Dear Marta,

Doubling the leveller dose, spinning the disc faster and plating for longer all lower the normalised stripping charge, but they do not all lower the charge itself. Here is the law behind that, and then a question to try it on.

**The model.** A polyvinylpyrrolidone leveller reaches a rotating copper disc at the constant flux $mc$, where $m$ is the mass-transfer coefficient and $c$ the mass concentration. I represent strong adsorption by these premises:

- Every arriving molecule sticks irreversibly to free area until the surface holds its capacity $G$, a mass per area.
- Covered area does not plate. Free area plates at a constant current density $j$, taken positive and independent of dose and rotation rate.
- The total area stays constant, and stripping returns the whole plating charge.

The covered fraction then grows as $\theta=t/t_0$, with $t_0=G/(mc)$, and stays at 1 after $t_0$. Let $q$ be the stripped charge per total area after plating for a time $T$, and $q_0=jT$ its value without leveller. Their ratio is the time average of the free fraction:

$$R=\frac{q}{q_0}=\frac1T\int_0^T(1-\theta)\,dt .$$

For $T\le t_0$ the integral is $T-T^2/(2t_0)$. For $T\ge t_0$ it stops growing at $t_0/2$. With $x=T/t_0=mcT/G$,

$$R=1-\frac{x}{2}\quad(x\le1),\qquad R=\frac{1}{2x}\quad(x\ge1).$$

Both branches give $R=1/2$ at $x=1$.

**The question.** The starting run has $c$ = 2 g/m³, which is 2 ppm by mass at an assumed bath density of 1000 kg/m³, and $T$ = 20 s. The other parameters are assumed: $m$ = 0.001 cm/s, $G$ = 1 mg/m² and $j$ = 10 mA/cm². What happens to $R$ and to $q$ if you make one of these changes and leave the rest alone?

1. Double the dose.
2. Quadruple the rotation rate.
3. Plate five times as long.
4. Use a model leveller with twice the capacity $G$.
5. Double the current density on free area.

**First, by reasoning.**

1. Twice the flux covers the surface in half the time. Less free area remains at each moment before full coverage, so $R$ and $q$ both fall.

2. Levich's law for steady laminar flow, a large Schmidt number and zero leveller concentration at the disc gives $m\propto\omega^{1/2}$, with $\omega$ the rotation rate. Quadrupling $\omega$ doubles $m$. Since $m$ and $c$ enter through their product, the effect must equal that of the doubled dose.

3. The added time has less free area than the time before it, so the average $R$ falls. The charge cannot fall, because plating continues until the surface is full and no metal is removed before stripping. Here $R$ and $q$ move in opposite directions.

4. A surface that needs more leveller to fill stays open longer. Both $R$ and $q$ rise.

5. The current density multiplies $q$ and $q_0$ alike. $R$ stays put and $q$ doubles.

**Then, by calculation.** The starting run has $t_0$ = 50 s, so $x$ = 0.400 and the first branch applies. Changes 1 and 2 double $x$, change 4 halves it, and change 5 leaves it alone; all four stay on the first branch. Change 3 multiplies $x$ by five and moves the run to the second branch.

| Run | $x$ | $R$ | Change in $R$ | $q$ (C/cm²) |
|---|---|---|---|---|
| Start | 0.400 | 0.800 | – | 0.160 |
| 1. Dose × 2 | 0.800 | 0.600 | −0.200 | 0.120 |
| 2. Rotation rate × 4 | 0.800 | 0.600 | −0.200 | 0.120 |
| 3. Time × 5 | 2 | 0.250 | −0.550 | 0.250 |
| 4. Capacity × 2 | 0.200 | 0.900 | 0.100 | 0.180 |
| 5. Current density × 2 | 0.400 | 0.800 | 0 | 0.320 |

The signs agree with the reasoning. In run 3 the charge has reached its ceiling $jt_0/2$, so still more plating time would lower $R$ without changing $q$.

The charge curve levels off at $T=t_0$, while $R$ keeps falling. Both are plotted against the plating time, with the charge divided by the constant $jt_0$ so that they share an axis. The parameters $c$, $m$, $G$ and $j$ keep their values from the starting run, which puts $t_0$ at 50 s.

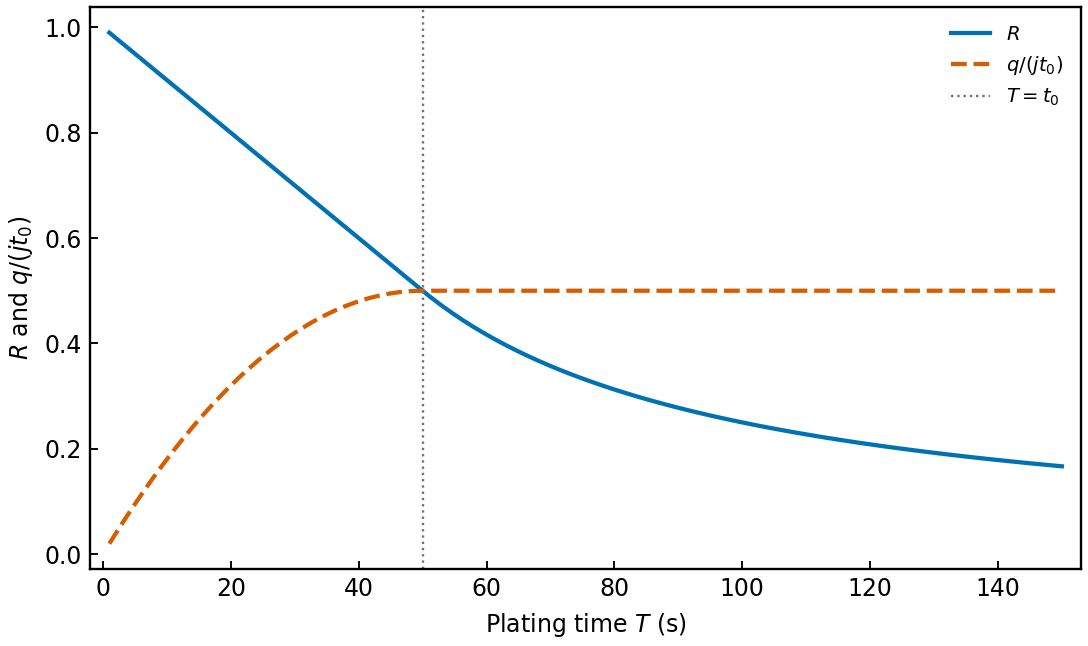

**One more change.** Double the dose again, but now starting from run 3. The surface was already filling within the plating time, and it now fills in half the time it took before. On the second branch $R\propto1/c$, so $R$ halves, from 0.250 to 0.125. In the short starting run the same doubling multiplied $R$ by 0.750. The response to dose therefore depends on whether the surface fills before plating ends, and you need $T/t_0$ as well as the dose ratio to predict it.

Yours,
Jonas